Qubit dephasing by thermal photons: limits and scaling

What χ and κ mean. A qubit and one resonator mode have the Hamiltonian

H = ħω_r a†a + ħω_q σ_z/2 + ħχ a†a σ_z,

with σ_z = +1 in |e⟩ and −1 in |g⟩. Each photon shifts the qubit frequency by 2χ. A Markovian bath at temperature T damps the resonator energy at the rate κ:

dρ/dt = −(i/ħ)[H, ρ] + κ(n + 1)D[a]ρ + κnD[a†]ρ.

Here D[L]ρ = LρL† − (L†Lρ + ρL†L)/2 and n = 1/[exp(ħω_r/k_BT) − 1]. Initially the resonator is thermal and uncorrelated with the qubit. These premises set the range of validity of what follows. We abbreviate N = 2n + 1 and M = n(n + 1), the thermal variance of the photon number.

What dimensions decide. Let p_m = ⟨e, m|ρ|g, m⟩ for photon number m, in the frame rotating at ω_q. Normalise the qubit coherence C = Σp_m to 1 at t = 0. With τ = κt and x = 2χ/κ,

dp_m/dτ = −ixm p_m + (n + 1)[(m + 1)p_(m+1) − m p_m] + n[m p_(m−1) − (m + 1)p_m].  (1)

Both ω_r and ω_q have dropped out, apart from the ω_r inside n. The long-time decay rate of |C| therefore has the form Γ_φ = κ g(x, n), and dimensions leave the function g open. Reversing χ conjugates C, so we take χ > 0.

Where the square root comes from. The geometric form p_m = C uᵐ/(1 + u)^(m+1), with complex u and u(0) = n, solves (1) if

dC/dτ = −ixuC,  du/dτ = n − u − ixu(1 + u).  (2)

Then w = 1/C obeys the linear equation w″ + (1 + ix)w′ − ixn w = 0, with w(0) = 1 and w′(0) = ixn. Its exponents are [−(1 + ix) ± s]/2, where

s = √[(1 + ix)² + 4ixn],  Re s > 0.

With b = 1 + ixN and A = 2s/(s + b), the solution is

C = A exp[−(s − 1 − ix)τ/2] / [1 + (s − b)exp(−sτ)/(s + b)].  (3)

The denominator tends to 1, leaving the rate

Γ_φ = (κ/2) Re{√[(1 + 2iχ/κ)² + 8iχn/κ] − 1}.  (4)

The transient decays at the rate κ Re s = κ + 2Γ_φ, which defines "long time".

A real form of the rate. Write s = P + iQ, so that P = 1 + 2g. Squaring gives P² − Q² = 1 − x² and PQ = xN. Eliminating Q gives (P² − 1)(P² + x²) = 4x²M, so P > 1 for n > 0. In terms of y = g(1 + g),

y(1 + 4y + x²) = x²M.  (5)

Since x² = y(1 + 4y)/(M − y), the function g rises monotonically from 0 to n as x grows. It also rises with n, and (5) gives g < x²M. Hence Γ_φ lies below both κn and 4χ²M/κ.

Few photons. Iterating (5) for small y, with g = y − y² + …, gives

Γ_φ = [4χ²κn/(κ² + 4χ²)] [1 + n(1 − 3x²)/(1 + x²)² + O(n²)].  (6)

The relative correction shown is at most n in size for any x and changes sign at x = 1/√3. The leading term passes from 4χ²n/κ to κn, and these asymptotes cross at 2χ = κ.

Weak coupling, and how weak. The same iteration in powers of x² gives y = x²M − x⁴M(1 + 4M) + …, so

Γ_φ = (4χ²M/κ) [1 − x²(1 + 5M) + O(x⁴)].  (7)

Because 1 + 5M = (5N² − 1)/4, the expansion parameter is xN. The condition χ ≪ κ suffices for n of order 1 or less; a hot resonator requires 2χN ≪ κ.

To first order in x, (2) gives u = n − ixM(1 − exp(−τ)). To second order, therefore,

ln|C| = −x²M[τ − 1 + exp(−τ)].

The decay starts as the Gaussian exp(−2χ²Mt²) and turns exponential near t = 1/κ.

Strong coupling. For x ≫ N, (5) gives y = M − MN²/x² + …. Since dy/dg = N at g = n,

Γ_φ = κn [1 − (n + 1)(2n + 1)/x² + O(x⁻⁴)].  (8)

In this limit A → 1/(1 + n), the thermal probability of the vacuum. The surviving coherence is that of the empty resonator, and κn is the rate at which the bath takes the resonator out of m = 0 in (1).

Many photons. Solving for P gives 2P² = 1 − x² + √[(1 − x²)² + 4x²N²]. For large N at fixed x,

Γ_φ = (κ/2) [√(xN) − 1 + (1 − x²)/(4√(xN)) + …].  (9)

The first term dominates in the window 1/N ≪ x ≪ N, where Γ_φ ≈ √(χκn). There |A| ≈ √[8/(xN)] ≪ 1, so most of the coherence is lost in the transient, before this rate takes over.

Where the regimes meet. For n ≫ 1, increasing x takes g through x²n², √(xn/2) and n. Neighbouring asymptotes cross at x = 2^(−1/3)/n and x = 2n. The single crossover of the cold resonator has thus split in two. Read along n at fixed x ≪ 1, the rate grows first as n, then as n² beyond n ≈ 1, and then as √n beyond n ≈ 1/x.

The rate Γ_φ from (4), divided by its strong-coupling limit κn, is plotted against x for a cold resonator with n = 0.01 and a hot one with n = 100, each with its asymptotes joined where they cross. The cold curve turns from x² growth to saturation in a single bend at x = 1. The hot curve bends twice, near the marked values x = 0.0079 and x = 200, and grows roughly as √x between them.

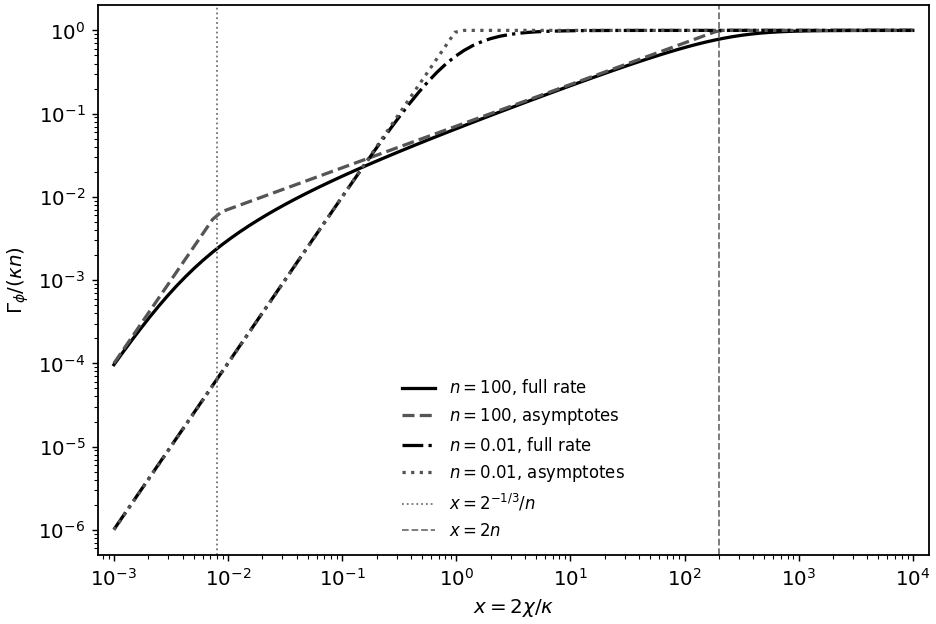

The worst linewidth. At fixed χ and n, the two bounds below (5) make Γ_φ vanish for both κ → 0 and κ → ∞. In between,

(Γ_φ/χ)² = (P − 1)²/x² = (P − 1)(N² − P²)/[P²(P + 1)].

Setting the derivative with respect to P to zero gives

N² = P³/(1 + P − P²),  κ = 2χN/P^(3/2).  (10)

The right side of the first equation rises from 1 to infinity as P goes from 1 to γ = (1 + √5)/2, so there is a single maximum. For small n, P ≈ 1 + n, and the maximum is Γ_φ ≈ χn(1 − n/2) at κ ≈ 2χ(1 + n/2). For large n, P → γ, and the maximum is Γ_φ ≈ χN/γ^(5/2) at κ ≈ 2χN/γ^(3/2).

Numbers for a model fluxonium. Treat the fluxonium as the two-level system above, with the assumed parameters χ/2π = 0.5 MHz, κ/2π = 10 MHz and ω_r/2π = 7 GHz. Then x = 0.10, 1/κ = 15.9 ns and ħω_r/k_B = 336 mK. In the table T is the temperature of the resonator's bath. The last two columns give the leading terms of (6) and (7), each divided by the full rate (4).

T (mK) | n | 1/Γ_φ (µs) | few-photon ratio | weak-coupling ratio
40 | 2.25 × 10⁻⁴ | 7140 | 1.000 | 1.010
60 | 0.00371 | 431 | 0.996 | 1.010
120 | 0.0648 | 23.4 | 0.942 | 1.013
300 | 0.484 | 2.31 | 0.697 | 1.045

For small x and n the relative errors of the two forms have sizes of about n and x². They are equal near n = x², here at T = 73 mK. The few-photon form is the closer one in the first two rows, and the weak-coupling form in the last two. In every row 1/Γ_φ exceeds 100/κ and |A| is within 1 percent of 1, so a single exponential describes the model's loss of coherence.

At 60 mK, halving χ lengthens 1/Γ_φ by a factor of 3.97, and doubling κ lengthens it by 1.98, close to the χ²/κ scaling of (7). The worst linewidth from (10) is κ/2π = 1.00 MHz, where 1/Γ_φ falls to 85.8 µs.

How cold is cold enough. Add qubit relaxation through a term D[σ₋]ρ/T₁, with σ₋ = |g⟩⟨e|. It damps every p_m at the rate 1/(2T₁), so the total long-time coherence decay rate is 1/T₂ = 1/(2T₁) + Γ_φ. The two contributions are equal at g = 1/(2κT₁). Equation (5) then gives M directly, and n = [√(1 + 4M) − 1]/2. For an assumed T₁ = 300 µs this occupation is n = 0.00267, which corresponds to T = 56.7 mK. Since Γ_φ rises with n, the model qubit has T₂ > T₁ below this bath temperature and T₂ < T₁ above it.